Continuum dissolution and the size of pair terms in the no-pair Hamiltonian

1. Premises and conventions

Units: ħ = c = m = 1, with m the electron mass. Energies are in mc² and include the rest energy; momenta are in mc, lengths in ħ/mc. With α the fine-structure constant, the hartree is E_h = α²mc².

(P1) The nucleus is a fixed point charge Z with Zα < 1. One electron is described by

h = h₀ + U,  h₀ = −iA·∇ + β,  U = −Zα/r.

A and β are the Dirac matrices in the standard representation: β is +1 on the upper and −1 on the lower components, and A connects upper with lower components. The known spectrum of h consists of a negative continuum ε ≤ −1, bound levels ε₀ ≤ ε < 1, and a positive continuum ε ≥ 1. The lowest bound level is 1s, with

ε₀ = √(1 − (Zα)²).

Its orbitals a and b, with j_z = +1/2 and −1/2, have the same spherical density.

(P2) The electrons interact through V = α/r₁₂, without transverse photons. The Dirac–Coulomb operator acts on antisymmetric two-electron states:

H = H₀ + V,  H₀ = h(1) + h(2).   (1)

(P3) Widths and pair terms are computed for the 1s² determinant |ab⟩, of unperturbed energy E₀ = 2ε₀, to second order in V and at their leading power of Zα, with Zα ≪ 1. V is of order α·Zα and the binding energy of order (Zα)², so the expansion in V is one in 1/Z.

(P4) "Pair terms" means terms with virtual electron–positron pairs in which each interaction joins the two electron lines. Radiative terms, in which a line interacts with itself or closes into a loop, are not included.

Notation. Indices n, n′ label eigenstates of h with positive energy, bound or free; s, s′ label those with negative energy; c, d stand for a or b. For any four orbitals,

V(ij,i′j′) = ∫∫ φ_i†(1) φ_j†(2) V φ_i′(1) φ_j′(2) d³r₁ d³r₂,
W(ij,i′j′) = V(ij,i′j′) − V(ij,j′i′).

Plane waves are exp(ik·r) times a unit spinor, summed with d³k/(2π)³. The Fourier transform of V is v(k) = 4πα/k², and that of U is −4πZα/k².

At momentum k, h₀(k) = A·k + β has the square ω² = 1 + k². The projectors on its positive and negative energies are therefore P±(k) = (1 ± h₀(k)/ω)/2.

At leading order in Zα the 1s orbitals are φ(r)χ_a and φ(r)χ_b, where

φ(r) = φ(0) exp(−Zαr),  φ(0)² = (Zα)³/π,

and χ_a, χ_b are constant spin-up and spin-down spinors with vanishing lower components. Since βχ_d = χ_d and χ_c†Aχ_d = 0,

χ_c† P±(k) χ_d = δ_cd w±,  w± = (ω ± 1)/(2ω).   (2)

2. Every energy lies in a continuum

An antisymmetrised product of eigenstates of h with energies e and e′ is an eigenstate of H₀ with energy e + e′. Fix any real E and choose

e ≥ max(1, E + 1),  e′ = E − e.   (3)

Then e lies in the positive continuum, and e′ ≤ −1 lies in the negative continuum. So every bound level E of H₀ is degenerate with a continuum of products, labelled by e and by the directions and spins of the two electrons. For the ground level these begin at e = 1 + 2ε₀.

Adding V does not remove this continuum. Form broad wave packets of free states with energies e and E − e, and place them far from the nucleus and from each other. As the widths and distances grow, U and V tend to zero on the normalised product Ψ, so that ‖(H − E)Ψ‖ → 0 while Ψ tends weakly to zero. By Weyl's criterion E belongs to the essential spectrum of any self-adjoint realisation of H.

E was arbitrary, so this spectrum is the whole real axis. H has no lowest state and no isolated eigenvalue. Wherever V shifts a level, it stays degenerate with states of type (3).

3. The degenerate states are coupled

By the golden rule, |ab⟩ acquires at second order in V the width

Γ = 2π Σ_f |M_f|² δ(E_f − E₀),   (4)

where M_f = W(ns,ab) for the final state f = (n,s). No term is negative. To prove Γ > 0 it suffices to find a range of final states with E_f = E₀ and M ≠ 0.

Kinematics. At leading order E₀ = 2. Write e = 1 + x and e′ = 1 − x, with x > 2. The momenta of the two final electrons have magnitudes p and q given by

p² = x(x + 2),  q² = x(x − 2),
p² − q² = 4x,  p² + q² = 2x².   (5)

Because ω(p) − ω(q) = 2 and dω/dk < 1, we have p − q > 2. The total final momentum thus exceeds 2 for all directions. The bound electrons carry momenta of order Zα, and V conserves total momentum. The nucleus has to supply the difference, so M starts at first order in U.

Choice of final state. Take both momenta along +z, with total K = p + q. Give the positive-energy electron spin up and the other spin down. Each electron then conserves its spin along z, and the exchange part of W vanishes.

For either spin, h₀(k) reduces to the 2×2 matrix σ_z + kσ_x; for spin down this takes a sign change of the lower component. In this form χ = (1, 0). By (5) the final spinors, with energies e and e′, are

u = N(1, x/p),  u′ = N′(1, −x/q),

with nonzero normalisation factors N and N′. The free resolvent G(ε,k) = (ε − h₀(k))⁻¹ = (ε + h₀(k))/(ε² − 1 − k²) gives

G(ε,k)χ = (ε + 1, k)/(ε² − 1 − k²).

Four terms. The nucleus can act on either electron, before or after V.

Acting before V, it produces the high-momentum tail of the 1s orbital. By the Dirac equation this tail is (−4πZα/K²) φ(0) G(1,K)χ.

Acting after V, it produces the first Born correction to the final state. The intermediate electron then has the final energy and the momentum received from V: energy e and momentum −q for the first electron, or e′ and −p for the second.

If the nucleus acts on the first electron, V carries momentum q; if on the second, p. The integral over the slow momenta of each bound orbital gives a factor φ(0). Up to a phase,

M = −(4πZα/K²) 4πα φ(0)² NN′ [(g₁ + g₂)/q² + (g₃ + g₄)/p²],

where

g₁ = u†G(1,K)χ/N = −(2 + Kx/p)/K²,
g₂ = u†G(e,−q)χ/N = (2 + x − qx/p)/(4x),
g₃ = u′†G(1,K)χ/N′ = −(2 − Kx/q)/K²,
g₄ = u′†G(e′,−p)χ/N′ = −(2 − x + px/q)/(4x).

From (5), p − q = 4x/K. Hence

p²g₁ + q²g₃ = −4x²/K² − x(p − q)/K = −(p − q)²/2,
p²g₂ + q²g₄ = [2(p² − q²) + x(p − q)²]/(4x) = 2 + (p − q)²/4.

Adding these and inserting φ(0)²,

M = −16π α(Zα)⁴ NN′ [2 − (p − q)²/4]/(K²p²q²).   (6)

The bracket is positive. Indeed x > √(x² − 4), so that

(p − q)² = 2x² − 2x√(x² − 4) < 2x² − 2(x² − 4) = 8.

Thus M ≠ 0 for every x > 2 and, by continuity, for neighbouring directions as well. These states contribute to (4) at order α²(Zα)⁸mc², and Γ > 0.

At second order in V the 1s² level of H is therefore a decaying state: one electron drops into the negative continuum and the other is ejected. This is continuum dissolution.

4. Projection restores a bound state

Let Λ₊ project on the positive spectrum of h, nuclear field included. With Λ = Λ₊(1)Λ₊(2), the no-pair Hamiltonian is

H₊ = ΛHΛ,   (7)

defined by its quadratic form on the range of Λ. Every product (3) contains a negative-energy factor and is annihilated by Λ. The decay channels of section 3 are gone.

Lower bound. Λ commutes with H₀, and V ≥ 0. On the range of Λ, therefore, H₊ ≥ H₀ ≥ 2ε₀.

Threshold. On this range the essential spectrum of H₀ starts at 1 + ε₀, with one electron in 1s and the other at rest far away. By the min–max principle, adding the non-negative operator ΛVΛ cannot lower this threshold.

Upper bound. Use |ab⟩, which lies in the range of Λ, as trial state. The expectation of V is a direct integral minus an exchange integral. The exchange integral is non-negative because v(k) > 0. The potential of a spherical unit charge is at most 1/r, so the direct integral is at most α⟨1/r⟩. The Hellmann–Feynman theorem gives ⟨1/r⟩ = −dε₀/d(Zα) = Zα/ε₀. The bottom E₊ of the spectrum of H₊ thus obeys

2ε₀ ≤ E₊ ≤ 2ε₀ + Zα²/ε₀.

It lies below the threshold by at least

Δ = 1 − ε₀ − Zα²/ε₀.   (8)

Now 1 − ε₀ = (Zα)²/(1 + ε₀) > (Zα)²/2, so Δ > 0 whenever Zε₀ > 2. Under this condition E₊ is an isolated eigenvalue with a normalisable eigenfunction. This section used no expansion in V or Zα.

5. What the projection omits

Quantise the electron field in the eigenstates of h, with annihilation operators C_i. The vacuum |0⟩ has all negative-energy states filled; a hole in state s is a positron of energy −ε_s. The Hamiltonian is

H_F = Σ ε_i :C_i†C_i: + (1/2) Σ V(ij,i′j′) :C_i†C_j†C_j′C_i′: ,   (9)

where the colons denote normal ordering with respect to |0⟩. The decay of section 3 is now forbidden by the Pauli principle, since the state s is occupied.

Between states with two electrons and no positron, (9) has the matrix elements of H₊. The two operators therefore give the same energy through first order in V. The nuclear field creates no pairs, because h is diagonal in this basis. One action of V creates zero, one or two pairs. At second order, intermediate states without pairs reproduce the second-order energy of H₊; the others give the omitted terms.

The vacuum and the single electrons are also shifted at second order. Isolate the interaction of the two electrons by forming

δE = E(ab) − E(a) − E(b) + E(0),   (10)

where each term is the second-order shift of the state named. Each intermediate state contributes −|amplitude|²/(excitation energy). Keep the sums finite by a finite volume and a cutoff on |ε|, both to be removed at the end.

Two pairs. V creates electrons n, n′ and holes s, s′, with amplitude W(nn′,ss′) and excitation energy ε_n + ε_n′ − ε_s − ε_s′. The process is blocked if n or n′ is already occupied. Its weight in (10) is

1 − 1 − 1 + 1 = 0 if neither a nor b is among n, n′;
0 − 0 − 1 + 1 = 0 if one of them is;
0 − 0 − 0 + 1 = 1 if both are.

Summing over unordered pairs of holes,

E₂ = −Σ_(s<s′) |W(ab,ss′)|²/(2ε₀ − ε_s − ε_s′).   (11)

One pair. There are two classes of intermediate state.

(i) Electron a is replaced by two other electrons n, n′ and a hole s, with amplitude W(nn′,as). These terms cancel between E(ab) and E(a), except those with n′ = b, which are blocked in E(ab). What remains is +|W(nb,as)|²/(ε_n − ε_s), with n ≠ a, b. The same holds with a and b interchanged.

(ii) The electrons stay and a pair n, s is added. In |ab⟩ the amplitude is W(na,sa) + W(nb,sb), with n ≠ a, b. The two squares cancel against E(a) and E(b), and the interference term survives. Also left over are the term n = b of E(a) and the term n = a of E(b). They equal the terms n = a and n = b missing from the two sums of class (i).

Since W vanishes when its first two indices coincide, the sum can now run over all n:

Σ_(n,s) [|W(nb,as)|² + |W(na,bs)|² − 2 Re W(na,as)W(nb,bs)*]/(ε_n − ε_s).

Each factor has the form W(nc,ds) = V(nc,ds) − V(nc,sd). In the second part, n and s meet at the same end of the interaction. A product of two such parts closes n and s into a loop. A product of one such part with a first part has an interaction that begins and ends on the same line. Both are radiative and are excluded by (P4). The one-pair term is therefore

E₁ = Σ_(n,s) [|V(nb,as)|² + |V(na,bs)|² − 2 Re V(na,as)V(nb,bs)*]/(ε_n − ε_s).   (12)

The denominators in (11) and (12) are at least 1 + ε₀. Neither sum has a pole, so neither produces a width.

6. Size of the pair terms

Slow intermediate states. For momenta of order Zα, bound n included, a Coulomb matrix element is of order α·Zα. Each negative-energy state brings a further factor Zα, because its upper components and the lower components of the 1s orbital are of that relative order. The denominators are of order 1. This region contributes at order α²(Zα)⁴ or higher.

Fast intermediate states. For momenta k of order 1, the eigenstates of h are plane waves at leading order, with spinors u_n, u_s and energies ±ω; also ε₀ = 1. The interaction then acts over distances 1/k, across which φ is constant at leading order. Define

F(K) = ∫ φ(r)² exp(−iK·r) d³r,

which is even in K and concentrated at K of order Zα. The matrix elements factorise:

V(ab,ss′) = v(k) F(k_s + k_s′) (χ_a†u_s)(χ_b†u_s′),
V(nc,ds) = v(k) F(k_n − k_s) (u_n†χ_d)(χ_c†u_s).

F makes the two intermediate momenta opposite in the first line and equal in the second, up to terms of order Zα. Both have magnitude k. The sums now take three steps.

First, the spin sums replace uu† by P±. By (2), each line gives w₊ or w₋. The exchange term of (11) and the interference term of (12) contain χ_a†P±χ_b = 0 and drop out.

Second, the integral over the argument of F follows from Parseval's theorem:

D = ∫ F(K)² d³K/(2π)³ = ∫ φ⁴ d³r = (Zα)³/(8π).   (13)

D is the expectation of δ³(r₁₂), the probability density for the two electrons to coincide.

Third, the remaining measure is

v(k)² d³k/(2π)³ → 8α² dk/k²,  0 < k < ∞.

One pair. The denominator in (12) is 2ω, the two squares contribute equally, and w₊w₋ = k²/(4ω²). Since k/ω is an antiderivative of 1/ω³,

E₁ = 2·8α²D ∫ (dk/k²) w₊w₋/(2ω) = 2α²D ∫ dk/ω³ = 2α²D.   (14)

Two pairs. The denominator in (11) is 2 + 2ω. The sum of |W|² over unordered pairs equals the sum of |V|² over ordered pairs, the exchange term being zero. With k² = (ω − 1)(ω + 1),

E₂ = −8α²D ∫ (dk/k²) w₋²/(2 + 2ω) = −α²D ∫ dk (ω − 1)/[ω²(ω + 1)²].

Put k = sinh t, so that ω = cosh t and dk = ω dt. The integrand becomes

(ω − 1)/[ω(ω + 1)²] = −1/ω + 1/(ω + 1) + 2/(ω + 1)².

With τ = tanh(t/2), running from 0 to 1,

∫ dt/ω = ∫ 2dτ/(1 + τ²) = π/2,
∫ dt/(ω + 1) = ∫ dτ = 1,
∫ dt/(ω + 1)² = ∫ (1 − τ²) dτ/2 = 1/3.

Therefore

E₂ = −(5/3 − π/2) α²D.   (15)

Both integrals converge at large k, so the cutoff can be removed. Both integrands are bounded at small k, so extending them through the slow region changes the result at order α²(Zα)⁴ or higher.

Result. Add (14) and (15), insert (13) and restore the units:

E_pair = (1/3 + π/2) α²D = [1/16 + 1/(24π)] α²(Zα)³ mc² = [1/16 + 1/(24π)] (Zα)³ E_h.   (16)

Under (P1)–(P4), the pair terms omitted from H₊ first enter at order α²(Zα)³mc² = (Zα)³ hartree. The factor α² comes from the two Coulomb interactions. The factor (Zα)³ measures the probability of finding the electrons within ħ/mc of each other.

7. Dropping the projectors does not supply these terms

Apply second-order perturbation theory to H itself, where the negative-energy states are empty. Two kinds of intermediate state are added to those of H₊.

States with two negative energies give the sum (11) with the opposite sign, that is −E₂.

States with one positive and one negative energy have opposite momenta at leading order, because of F. Their denominator is 2 − (ω − ω) = 2; the poles of section 3 lie at total momentum above 2 and do not enter at this order. Either electron can be the negative one, which gives

2·8α²D ∫ (dk/k²) w₊w₋/2 = 2α²D ∫ dk/ω² = πα²D.

The real shift of H relative to H₊ is thus

E_unproj = πα²D − E₂ = (5/3 + π/2) α²D.   (17)

It has the same order as (16) but exceeds it by (4/3)α²D.

The integrals behind (14), (15) and (17) show where this excess arises: the figure plots their integrands per unit ln k, in units of α²D, so that the signed areas are 2, −(5/3 − π/2) and 5/3 + π/2 for any Z. All three come mainly from momenta of order mc, far above the bound-state momentum Zα, which is marked for Z = 3. The unprojected curve follows the one-pair curve at small k but lies well above it for k of order 1 and beyond, while the two-pair term is small and negative.

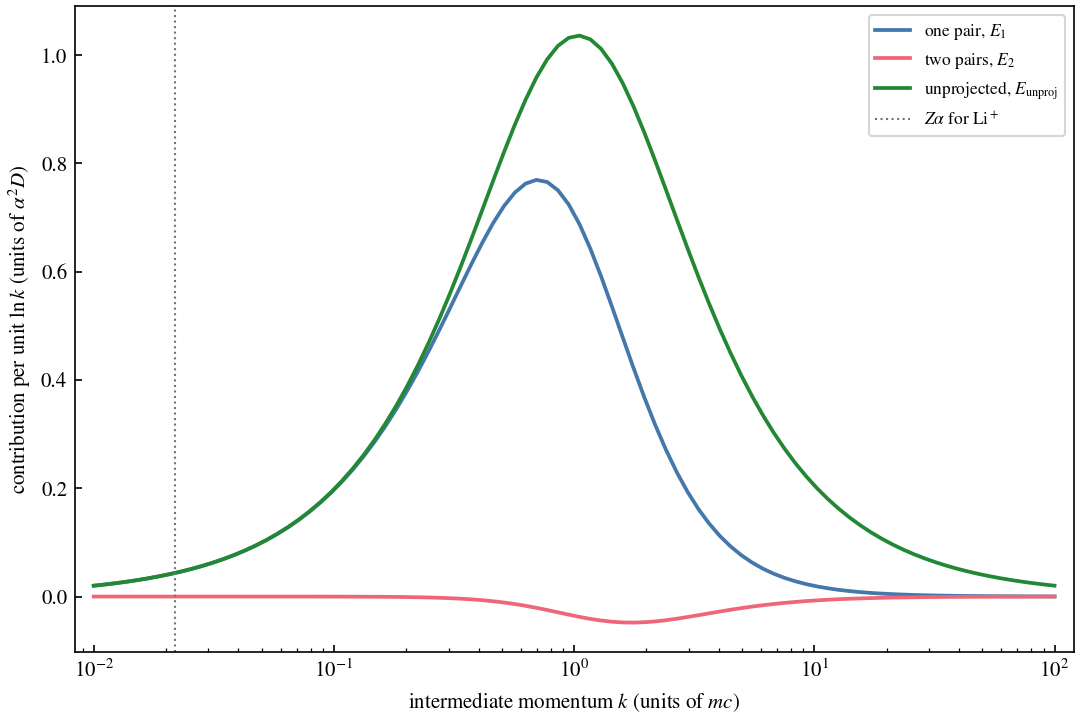

8. Illustration: the Li⁺ ground state

Take Z = 3, so that Zα = 0.0219 and (Zα)³ = 1.05 × 10⁻⁵.

Unprojected operator. The 1s² level is degenerate with all products (3) whose positive-energy electron has e ≥ (1 + 2ε₀)mc² = 1.53 × 10⁶ eV. By (6) it is coupled to some of them.

Projected operator. Here Zε₀ = 2.999 > 2, so H₊ has an isolated ground state. By (8) it lies at least Δ = 40.8 eV below the continuum.

Pair terms. As in (P3), the values are the leading terms in Zα and in 1/Z = 1/3, with unscreened orbitals. Equation (13) gives D = 1.07 a₀⁻³, with a₀ the Bohr radius. From (14)–(16),

one pair: E₁ = 8.35 × 10⁻⁷ E_h,
two pairs: E₂ = −4.00 × 10⁻⁸ E_h,
sum: E_pair = 7.95 × 10⁻⁷ E_h = 0.0216 meV.

The unprojected operator would give 1.35 × 10⁻⁶ E_h by (17).

The relativistic shift of the two 1s energies, which H₊ contains, is [2(ε₀ − 1) + (Zα)²]mc² = −0.00108 E_h. The pair term (16) is 7.37 × 10⁻⁴ times its magnitude.